# Anisotropic plate with and without electrodes

A crystal plate whose principal axes are tilted from its faces responds differently when it is clad in metal and when it stands bare in vacuum. Electrodes fix the direction of $\mathbf E$. A bare plate inherits the tangential part of $\mathbf E$ and the normal part of $\mathbf D$ from the vacuum beside it. This page derives both cases twice and applies them to a model capacitor oxide.

## Conventions and result

SI units are used. The plate fills $0<z<d$, has face area $A$, and is wide: its lateral size is taken to infinity at fixed $d$. The unit vector $\mathbf n$ is normal to the faces and points along $+z$. The dimensionless tensor $\boldsymbol\varepsilon$ is the static relative permittivity, so that

$$\mathbf D=\varepsilon_0\boldsymbol\varepsilon\mathbf E,\qquad \mathbf P=\varepsilon_0(\boldsymbol\varepsilon-\mathbf 1)\mathbf E .$$

It is real, symmetric, positive definite and the same throughout the plate. Write $\varepsilon_{nn}=\mathbf n\cdot\boldsymbol\varepsilon\cdot\mathbf n$, which is positive. Any vector splits as $\mathbf E=\mathbf E_t+E_n\mathbf n$, with $E_n=\mathbf n\cdot\mathbf E$ and $\mathbf n\cdot\mathbf E_t=0$.

**With electrodes.** The electrode at $z=0$ is at potential $V$ and the one at $z=d$ is at zero. Then

$$\mathbf E=\frac Vd\,\mathbf n,\qquad \mathbf D=\frac{\varepsilon_0V}{d}\,\boldsymbol\varepsilon\mathbf n,\qquad C=\frac{\varepsilon_0\,\varepsilon_{nn}A}{d}.$$

The vector $\mathbf D$ is tilted from $\mathbf n$ unless $\mathbf n$ is a principal axis of $\boldsymbol\varepsilon$.

**Without electrodes.** The plate stands in a uniform vacuum field $\mathbf E_0$, with normal part $E_{0n}$ and tangential part $\mathbf E_{0t}$. Inside it,

$$\mathbf E_t=\mathbf E_{0t},\qquad E_n=\frac{E_{0n}-\mathbf n\cdot\boldsymbol\varepsilon\cdot\mathbf E_{0t}}{\varepsilon_{nn}} .$$

## Route 1: field equations in one dimension

In a wide plate under uniform conditions no point of the plane differs from another, so the fields depend on $z$ alone. The static equations are $\nabla\times\mathbf E=0$ and $\nabla\cdot\mathbf D=\rho_f$, where $\rho_f$ is the free charge density.

For fields that depend on $z$ alone, the first equation reduces to

$$\frac{d\mathbf E_t}{dz}=0 .$$

Its integral form, taken around a thin loop that straddles a face, gives the same $\mathbf E_t$ on both sides. Hence $\mathbf E_t$ has one value at all $z$.

The second equation reduces to $dD_n/dz=\rho_f$. Where there is no free charge, $D_n$ is constant, and a thin pillbox across a bare face shows that it is continuous there too.

Inside the plate the two quantities are linked by

$$D_n=\varepsilon_0\left(\mathbf n\cdot\boldsymbol\varepsilon\cdot\mathbf E_t+\varepsilon_{nn}E_n\right).\tag{1}$$

Since $D_n$, $\mathbf E_t$ and $\boldsymbol\varepsilon$ do not vary within the plate, $E_n$ does not vary either.

### With electrodes

1. The static field in a metal is zero, so $\mathbf E_t=0$ there. As $\mathbf E_t$ has one value at all $z$, it vanishes in the plate as well, and $\mathbf E=E_n\mathbf n$.
2. The potential falls by $V$ from $z=0$ to $z=d$. With constant $E_n$ this means $E_nd=V$, so $E_n=V/d$.
3. The constitutive law gives $\mathbf D=(\varepsilon_0V/d)\,\boldsymbol\varepsilon\mathbf n$.
4. A pillbox from the metal at $z=0$ into the plate encloses the free surface charge $\sigma$. The flux on the metal side is zero, so $\sigma=D_n=\varepsilon_0\varepsilon_{nn}V/d$.
5. The capacitance is $C=\sigma A/V=\varepsilon_0\varepsilon_{nn}A/d$.

The angle $\delta$ between $\mathbf D$ and $\mathbf n$ obeys

$$\cos\delta=\frac{\varepsilon_{nn}}{|\boldsymbol\varepsilon\mathbf n|}$$

for $V>0$. It is zero when $\boldsymbol\varepsilon\mathbf n$ is parallel to $\mathbf n$, which is the condition for $\mathbf n$ to be a principal axis.

### Without electrodes

1. In the vacuum beside the plate the field is $\mathbf E_0$. The single value of $\mathbf E_t$ is therefore $\mathbf E_{0t}$.
2. No free charge sits on the faces, so $D_n$ in the plate equals its vacuum value $\varepsilon_0E_{0n}$.
3. Equation (1) becomes $E_{0n}=\mathbf n\cdot\boldsymbol\varepsilon\cdot\mathbf E_{0t}+\varepsilon_{nn}E_n$.
4. Solving for $E_n$ gives the stated result.

## Route 2: Coulomb fields of free and bound charge

This route does not use $\mathbf D$ or its continuity. It replaces the plate by its charges, adds their vacuum fields, and demands that the polarisation agree with the total field.

### Field of one sheet

Take a disc of radius $b$ with uniform surface charge density $s$. At height $h>0$ on its axis, the in-plane contributions cancel by symmetry. Summing the normal parts of Coulomb's law over rings of radius $r$ gives

$$E_{\text{sheet}}=\frac{s}{2\varepsilon_0}\int_0^b\frac{h\,r\,dr}{(r^2+h^2)^{3/2}}
=\frac{s}{2\varepsilon_0}\left(1-\frac{h}{\sqrt{h^2+b^2}}\right).$$

For $b\to\infty$ this tends to $s/(2\varepsilon_0)$ at any fixed height. The field points away from the sheet on both sides if $s>0$.

### Field of the whole plate

Try a uniform $\mathbf P$. The bound volume charge $-\nabla\cdot\mathbf P$ then vanishes inside. The bound surface charge is $\mathbf P$ dotted into the outward normal: $-\mathbf n\cdot\mathbf P$ at $z=0$ and $+\mathbf n\cdot\mathbf P$ at $z=d$. Electrodes, if present, add free charge densities $+\sigma$ at $z=0$ and $-\sigma$ at $z=d$.

The faces thus carry total densities $+s$ and $-s$, with $s=\sigma-\mathbf n\cdot\mathbf P$. Between the faces the two sheet fields add to $(s/\varepsilon_0)\mathbf n$. Outside they cancel. With a field $\mathbf E_0$ from distant fixed sources, the total inside is

$$\mathbf E=\mathbf E_0+\frac{\mathbf n}{\varepsilon_0}\left(\sigma-\mathbf n\cdot\mathbf P\right),\qquad \mathbf P=\varepsilon_0(\boldsymbol\varepsilon-\mathbf 1)\mathbf E.\tag{2}$$

A uniform $\mathbf P$ gives a uniform $\mathbf E$, which in turn gives a uniform $\mathbf P$. The trial form is therefore consistent.

### With electrodes

1. Set $\mathbf E_0=0$. Equation (2) then has $\mathbf E=E\,\mathbf n$.
2. The normal polarisation is $\mathbf n\cdot\mathbf P=\varepsilon_0(\varepsilon_{nn}-1)E$.
3. Equation (2) reads $\varepsilon_0E=\sigma-\varepsilon_0(\varepsilon_{nn}-1)E$, so $\sigma=\varepsilon_0\varepsilon_{nn}E$.
4. The potential difference is $V=Ed$, and $C=\sigma A/V=\varepsilon_0\varepsilon_{nn}A/d$.
5. Forming $\mathbf D=\varepsilon_0\mathbf E+\mathbf P$ at the end gives $\varepsilon_0E\,\boldsymbol\varepsilon\mathbf n$, the same tilted vector as before.

The cancellation outside the faces leaves the electrode metal free of field, as a static conductor requires.

### Without electrodes

1. Set $\sigma=0$. The charges of the plate add a field along $\mathbf n$, so $\mathbf E=\mathbf E_0+a\,\mathbf n$. This already gives $\mathbf E_t=\mathbf E_{0t}$.
2. Equation (2) fixes the amplitude through $a=-\mathbf n\cdot(\boldsymbol\varepsilon-\mathbf 1)\cdot(\mathbf E_0+a\,\mathbf n)$.
3. The term in $a$ on the right is $-(\varepsilon_{nn}-1)a$. Collecting terms gives
$$a=\frac{E_{0n}-\mathbf n\cdot\boldsymbol\varepsilon\cdot\mathbf E_0}{\varepsilon_{nn}} .$$
4. Insert $\mathbf n\cdot\boldsymbol\varepsilon\cdot\mathbf E_0=\varepsilon_{nn}E_{0n}+\mathbf n\cdot\boldsymbol\varepsilon\cdot\mathbf E_{0t}$ into $E_n=E_{0n}+a$. The terms $\pm E_{0n}$ cancel, and
$$E_n=\frac{E_{0n}-\mathbf n\cdot\boldsymbol\varepsilon\cdot\mathbf E_{0t}}{\varepsilon_{nn}} .$$

## What each route assumes

**Both routes** take a static, linear, local and uniform response in which $\mathbf P$ depends on $\mathbf E$ alone. This excludes spontaneous polarisation and polarisation by strain. There is no free charge inside the plate, and a bare plate has none on its faces. The faces are plane and parallel. Division by $\varepsilon_{nn}$ needs $\varepsilon_{nn}\neq0$, which positive definiteness supplies. Neither derivation uses the symmetry of $\boldsymbol\varepsilon$.

**Route 1** assumes that the fields depend on $z$ alone. It takes the two field equations in differential and integral form, and zero field in the metal. Here $\mathbf E_0$ means the total field in the vacuum beside the plate. Uniformity inside the plate is a result.

**Route 2** assumes Coulomb's law, superposition, and the equivalence of a polarised body to its bound charges. Uniform $\mathbf P$ and uniform $\sigma$ enter as a trial form that proves consistent. Here $\mathbf E_0$ means the field of distant sources that are held fixed. Its equality with the total field beside the plate is a result, because the sheet fields cancel outside.

The sheet formula also gives the finite-size correction for uniformly charged faces. For two such discs of radius $b$ with densities $\pm s$ and separation $d$, the field at the midpoint of the axis is

$$\frac{s}{\varepsilon_0}\left(1-\frac{d}{\sqrt{d^2+4b^2}}\right).$$

At an assumed ratio $b/d$ of 100 it falls short of $s/\varepsilon_0$ by 0.500 %.

## Worked case: a capacitor oxide with a tilted axis

Consider a model memory capacitor with a single-crystal uniaxial oxide film. Its permittivities are assumed to be $\varepsilon_\parallel=$ 60 along the crystal axis $\mathbf c$ and $\varepsilon_\perp=$ 30 across it. The axis is assumed to lie at $\theta=$ 35° from $\mathbf n$, and the film is assumed to be 10 nm thick.

Let $\mathbf t$ be the in-plane unit vector for which $\mathbf c=\cos\theta\,\mathbf n+\sin\theta\,\mathbf t$. From $\boldsymbol\varepsilon=\varepsilon_\perp\mathbf 1+(\varepsilon_\parallel-\varepsilon_\perp)\,\mathbf c\mathbf c^{T}$ follow

$$\varepsilon_{nn}=\varepsilon_\perp\sin^2\theta+\varepsilon_\parallel\cos^2\theta,\qquad
\varepsilon_{nt}=(\varepsilon_\parallel-\varepsilon_\perp)\sin\theta\cos\theta .$$

For this film $\varepsilon_{nn}=$ 50.1 and $\varepsilon_{nt}=$ 14.1.

**Clad in metal.** At 1 V the field is 1.00 × 10⁸ V/m along $\mathbf n$. The capacitance per area is 0.0444 F/m². The vector $\mathbf D$ leans from $\mathbf n$ towards $\mathbf c$ by $\delta=\arctan(\varepsilon_{nt}/\varepsilon_{nn})=$ 15.7°.

The inverse tensor gives a different number. Using $1/(\mathbf n\cdot\boldsymbol\varepsilon^{-1}\cdot\mathbf n)$ in place of $\varepsilon_{nn}$ amounts to putting $\mathbf D$, instead of $\mathbf E$, along $\mathbf n$. In this film that would leave a tangential $\mathbf E$ at the electrodes, contrary to step 1 of route 1. The two expressions are related by

$$\varepsilon_{nn}\left(\mathbf n\cdot\boldsymbol\varepsilon^{-1}\cdot\mathbf n\right)=1+\frac{(\varepsilon_\parallel-\varepsilon_\perp)^2}{\varepsilon_\parallel\varepsilon_\perp}\sin^2\theta\cos^2\theta ,$$

so the inverse form is never the larger one. Here it gives 45.1 against the correct 50.1.

**Bare in vacuum.** Now let the same film stand without electrodes in a vacuum field with $E_{0n}=$ 1000 V/m along $\mathbf n$ and $E_{0t}=$ 1000 V/m along $\mathbf t$. The tangential field inside is unchanged. The normal field is

$$E_n=\frac{E_{0n}-\varepsilon_{nt}E_{0t}}{\varepsilon_{nn}},$$

which comes to −261 V/m. It points against the normal part of the applied field, because $\varepsilon_{nt}E_{0t}$ exceeds $E_{0n}$. Dropping the tangential term would give 19.9 V/m, with the wrong sign.

The full normal field in the bare film is compared with the value found by dropping the tangential term, as the tilt $\theta$ varies at fixed $\varepsilon_\parallel=$ 60, $\varepsilon_\perp=$ 30, $E_{0n}=$ 1000 V/m and $E_{0t}=$ 1000 V/m. The two agree only when $\mathbf c$ lies along $\mathbf n$ or in the plane of the film. Over nearly the whole range between, the full $E_n$ is negative, while the shortened expression stays positive.

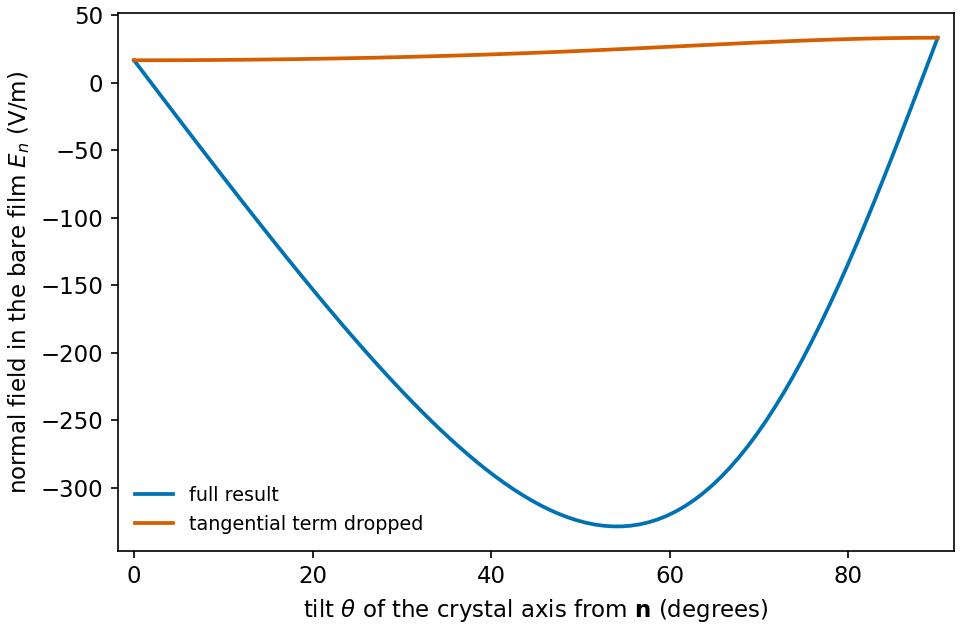

